# Dose shortfall from arc-truncated pulses: comments in the margin

**The line under comment.** Arcs strike at a constant hazard rate $h$ during a pulse of set length $t_p$, and each arc ends its pulse. A constant ion flux then delivers on average the fraction

$$F=\frac{1-e^{-h t_p}}{h t_p}$$

of the nominal dose, and $F\approx 1-h t_p/2$ when $h t_p\ll 1$.

## 1. Beside "nominal dose": what is compared with what

Dose means incident boron atoms per unit area that arrive as part of ions during the pulses. An ion with two boron atoms counts twice. The premises are these.

- **Flux.** From the start of a pulse at $t=0$ until it ends, boron arrives at the constant rate $\Gamma$ per unit area. Both the ion flux and its composition are constant, and $\Gamma$ is treated as a fixed number without shot noise.
- **Hazard.** If the pulse is still on at time $t$, an arc strikes in the next interval $dt$ with probability $h\,dt$, to first order in $dt$. The rate $h$ is the same at all times in a pulse and in all pulses, whatever happened in earlier ones.
- **Truncation.** An arc stops the boron flux at once. The pulse is not restarted, and the lost time is not made up.
- **Count.** The number $N$ of pulses is set in advance.

Without arcs each pulse would deliver $\Gamma t_p$, so the nominal dose is $D_0=N\Gamma t_p$. Let $\tau$ be the actual on-time of a pulse, with $0<\tau\le t_p$. That pulse delivers $\Gamma\tau$. The mean of a sum is the sum of the means, hence

$$F=\frac{N\Gamma\langle\tau\rangle}{N\Gamma t_p}=\frac{\langle\tau\rangle}{t_p}.$$

The flux and the pulse count have cancelled. What remains is the mean on-time of one pulse.

## 2. Beside "constant hazard rate": a rate is not yet a probability

The product $h t_p$ is not the probability of an arc in the pulse, because the hazard acts only while the pulse is on. Let $S(t)$ be the probability that no arc has struck by time $t$. To be on at $t+dt$, the pulse must be on at $t$ and then escape an arc during $dt$:

$$S(t+dt)=S(t)\,(1-h\,dt).$$

This holds to first order in $dt$. Subtracting $S(t)$, dividing by $dt$ and letting $dt\to0$ gives

$$\frac{dS}{dt}=-hS,\qquad S(0)=1,\qquad\text{so}\qquad S(t)=e^{-ht}.$$

The probability that a pulse is cut short is therefore

$$p=1-e^{-x},\qquad x=h t_p.$$

The dimensionless number $x$ is used from here on.

## 3. Beside "average on-time": the unbroken pulses form a lump

The on-time has a distribution in two parts. An arc between $t$ and $t+dt$ needs survival to $t$ and then an arc, so for $0<t<t_p$ the probability density of $\tau$ is $h e^{-ht}$. The pulses that escape all have the same on-time $t_p$, with total probability $e^{-h t_p}$. The two parts add up to one:

$$\int_0^{t_p}h e^{-ht}\,dt+e^{-h t_p}=\left(1-e^{-h t_p}\right)+e^{-h t_p}=1.$$

The mean needs both parts:

$$\langle\tau\rangle=\int_0^{t_p}t\,h e^{-ht}\,dt+t_p e^{-h t_p}.$$

Integration by parts, with $h e^{-ht}$ as the derivative of $-e^{-ht}$, gives for the first term

$$\int_0^{t_p}t\,h e^{-ht}\,dt=\left[-t e^{-ht}\right]_0^{t_p}+\int_0^{t_p}e^{-ht}\,dt=-t_p e^{-h t_p}+\frac{1-e^{-h t_p}}{h}.$$

The boundary term cancels the contribution of the unbroken pulses, and

$$\langle\tau\rangle=\frac{1-e^{-h t_p}}{h},\qquad F=\frac{\langle\tau\rangle}{t_p}=\frac{1-e^{-x}}{x}.$$

This is the stated fraction.

## 4. Beside the cancellation: why it had to happen

The on-time can also be added up moment by moment. Let $\chi(t)$ be 1 while the pulse is on and 0 afterwards. Then $\tau=\int_0^{t_p}\chi(t)\,dt$, and the mean of $\chi(t)$ is the probability $S(t)$ that the pulse is still on. Taking the mean under the integral gives

$$\langle\tau\rangle=\int_0^{t_p}S(t)\,dt=\int_0^{t_p}e^{-ht}\,dt.$$

Broken and unbroken pulses are both contained in $S$, so no separate lump appears. With $u=t/t_p$ the fraction becomes

$$F(x)=\int_0^1 e^{-xu}\,du.$$

For $x>0$ the integrand is below 1 at every $u>0$, so $F<1$.

## 5. Beside "constant ion flux": the premise does work

If the flux varies as $\Gamma(t)$ within the pulse, the argument of comment 4 weights each moment by its flux:

$$F_\Gamma=\frac{\int_0^{t_p}\Gamma(t)\,e^{-ht}\,dt}{\int_0^{t_p}\Gamma(t)\,dt}.$$

Take a flux that rises in proportion to $t$. In terms of $u$, the normalised weight is $2u$, and integration by parts gives

$$F_{\rm ramp}=\int_0^1 2u\,e^{-xu}\,du=\frac{2\left[1-(1+x)e^{-x}\right]}{x^2}.$$

To first order in $x$ this is $1-2x\int_0^1u^2\,du=1-2x/3$. The coefficient is $2/3$ instead of $1/2$, because an arc cuts off the late part of the pulse, where the ramp carries more of its dose.

## 6. Beside "rare arcs": an approximation with its error attached

For $s\ge0$, the relation $1-e^{-s}=\int_0^s e^{-r}\,dr\le s$ gives $e^{-s}\ge1-s$. Integrating this inequality from 0 to $s$ gives $1-e^{-s}\ge s-s^2/2$. Together,

$$1-s\le e^{-s}\le1-s+\frac{s^2}{2}.$$

Setting $s=xu$ and integrating over $u$ from 0 to 1 yields

$$1-\frac{x}{2}\le F(x)\le1-\frac{x}{2}+\frac{x^2}{6}.$$

The linear formula thus never overstates the delivered fraction, and it understates it by at most $x^2/6$.

The exact fraction stays between its two bounds, and the three curves merge as $x$ becomes small. Plotted against $x=h t_p$ are $F(x)$ for constant flux and hazard rate, the linear formula and the upper bound. At $x=1$ the linear formula gives 1/2, while the exact fraction is 0.632.

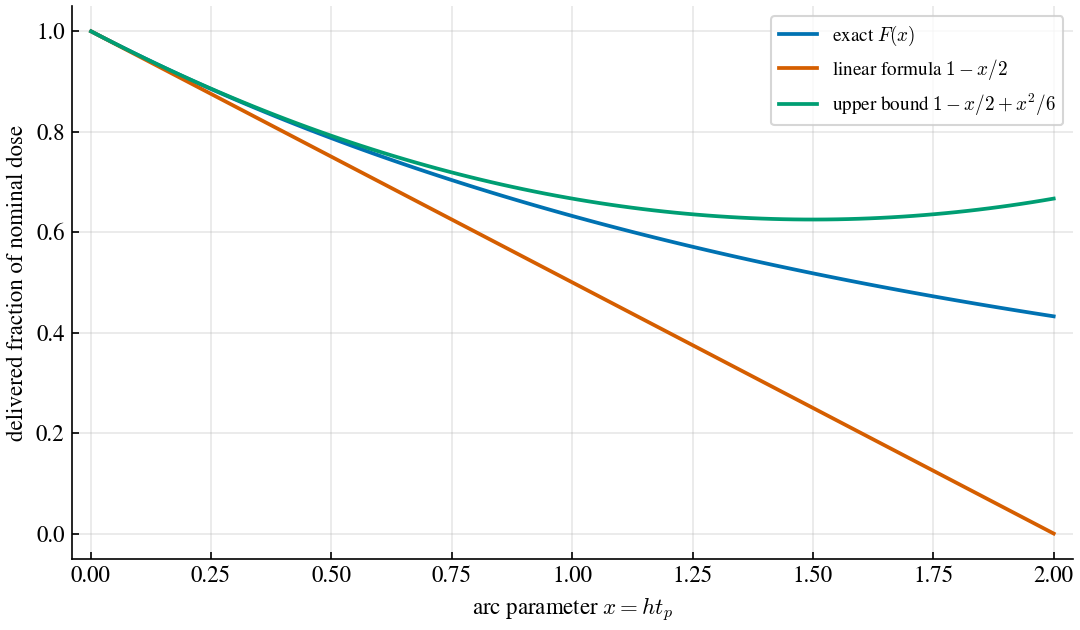

## 7. Beside the factor one half: where in the pulse an arc strikes

Consider only the pulses that arc. The position $u$ of the arc has the density

$$\rho(u)=\frac{x e^{-xu}}{1-e^{-x}},\qquad 0<u<1.$$

As $x\to0$ this tends to 1, so rare arcs are spread evenly over the pulse and cost half of it on average. At finite $x$ the mean lost fraction $m$ per arcing pulse follows from $1-F=pm$ and $F=p/x$:

$$m=\frac{1-F}{p}=\frac{1}{1-e^{-x}}-\frac1x=\frac12+\frac{x}{12}+\dots$$

For every $x>0$ the value of $m$ exceeds one half. Since $\rho$ decreases with $u$, the product $(u-\tfrac12)\,[\rho(u)-\rho(\tfrac12)]$ is negative except at $u=\tfrac12$. The term with $\rho(\tfrac12)$ integrates to zero, so the mean of $u-\tfrac12$ is negative: arcs strike before mid-pulse on average.

The linear shortfall $x/2$ is nevertheless an upper bound by comment 6. It replaces $p$ by the larger number $x$, and this outweighs the replacement of $m$ by one half.

## 8. Beside "set length": shorter pulses at the same total set time

Differentiating the integral in comment 4 gives

$$\frac{dF}{dx}=-\int_0^1u\,e^{-xu}\,du<0.$$

At fixed $h$ the delivered fraction falls as the pulse is lengthened. If each pulse is replaced by two of half the length, the nominal dose is unchanged and the fraction rises from $F(x)$ to $F(x/2)$. An arc now forfeits only the rest of a half-length pulse. This conclusion uses the premise that $h$ and $\Gamma$ are the same for both pulse lengths.

The mean dose per pulse, $\Gamma(1-e^{-h t_p})/h$, still grows with $t_p$, but it stays below $\Gamma/h$.

## 9. Beside "hazard rate $h$": divide the arc count by the right time

The relation $p=h\langle\tau\rangle$ follows from comments 2 and 3. It says that the mean number of arcs per pulse is the hazard times the mean *actual* on-time.

Add the premise that pulses are independent. By the law of large numbers, the arc count divided by the summed actual on-time then tends to $p/\langle\tau\rangle=h$ over many pulses. Division by the summed set time $N t_p$ tends instead to $p/t_p=hF$, which is too low by the factor $F$.

If only the fraction $p$ of arcing pulses is known, inversion of $p=1-e^{-x}$ gives $x=-\ln(1-p)$, and for $0<p<1$

$$F=\frac{p}{-\ln(1-p)}.$$

## 10. Beside "on average": the scatter of one run

The mean square of $v=\tau/t_p$ again has two parts:

$$\langle v^2\rangle=\int_0^1u^2\,x e^{-xu}\,du+e^{-x}.$$

Integration by parts turns the integral into $-e^{-x}+\int_0^1 2u\,e^{-xu}\,du$. The lump cancels as before, and the remaining integral is the one evaluated in comment 5. Subtracting $F^2$ gives the variance

$$\sigma^2=\frac{2\left[1-(1+x)e^{-x}\right]}{x^2}-\frac{(1-e^{-x})^2}{x^2}=\frac{1-2x e^{-x}-e^{-2x}}{x^2}.$$

For small $x$ this tends to $x/3$: an arc has probability close to $x$, and the square of an evenly spread loss averages $1/3$.

For $N$ independent pulses the variances add. The standard deviation of the total dose, divided by the nominal dose, is therefore $\sigma/\sqrt N$. The scatter shrinks with the number of pulses, while the mean shortfall $1-F$ does not depend on it.

## 11. Beside "shortfall": the make-up pulses arc as well

Adding the missing fraction $1-F$ of the pulse count does not restore the mean dose. The total count is then $N(2-F)$, and the delivered fraction is

$$F(2-F)=1-(1-F)^2<1.$$

The condition for $N'$ pulses to deliver the nominal dose on average is $N'\Gamma t_pF\ge N\Gamma t_p$, hence $N'\ge N/F$. The required count is the smallest integer that satisfies this.

## 12. Beside the formula: one run in diborane-hydrogen

A model run uses pulses of set length 10 µs at 1 kV in a diborane-hydrogen plasma, with $N=$ 5000 pulses. The hazard rate is assumed to be $h=$ 10000 s$^{-1}$, and the boron flux during a pulse is assumed to be $\Gamma=$ 10¹⁶ cm$^{-2}$ s$^{-1}$. Voltage and gas mixture do not appear separately in $F$, since $h$ and $\Gamma$ are specified directly.

| Quantity | Expression | Value |
|---|---|---|
| Arc parameter | $x=h t_p$ | 0.100 |
| Pulses cut short | $1-e^{-x}$ | 9.52 % |
| Delivered fraction | $F=(1-e^{-x})/x$ | 0.9516 |
| Linear estimate | $1-x/2$ | 0.9500 |
| Nominal dose | $N\Gamma t_p$ | 5.00 × 10¹⁴ cm$^{-2}$ |
| Mean delivered dose | $FN\Gamma t_p$ | 4.76 × 10¹⁴ cm$^{-2}$ |
| Mean shortfall | $1-F$ | 4.84 % |
| Scatter of one run | $\sigma/\sqrt N$ | 0.246 % |
| Pulses that restore the mean dose | smallest integer $\ge N/F$ | 5255 |

The mean shortfall is larger than the scatter of one run. Raising the pulse count from 5000 to 5255 brings the mean dose back to at least its nominal value.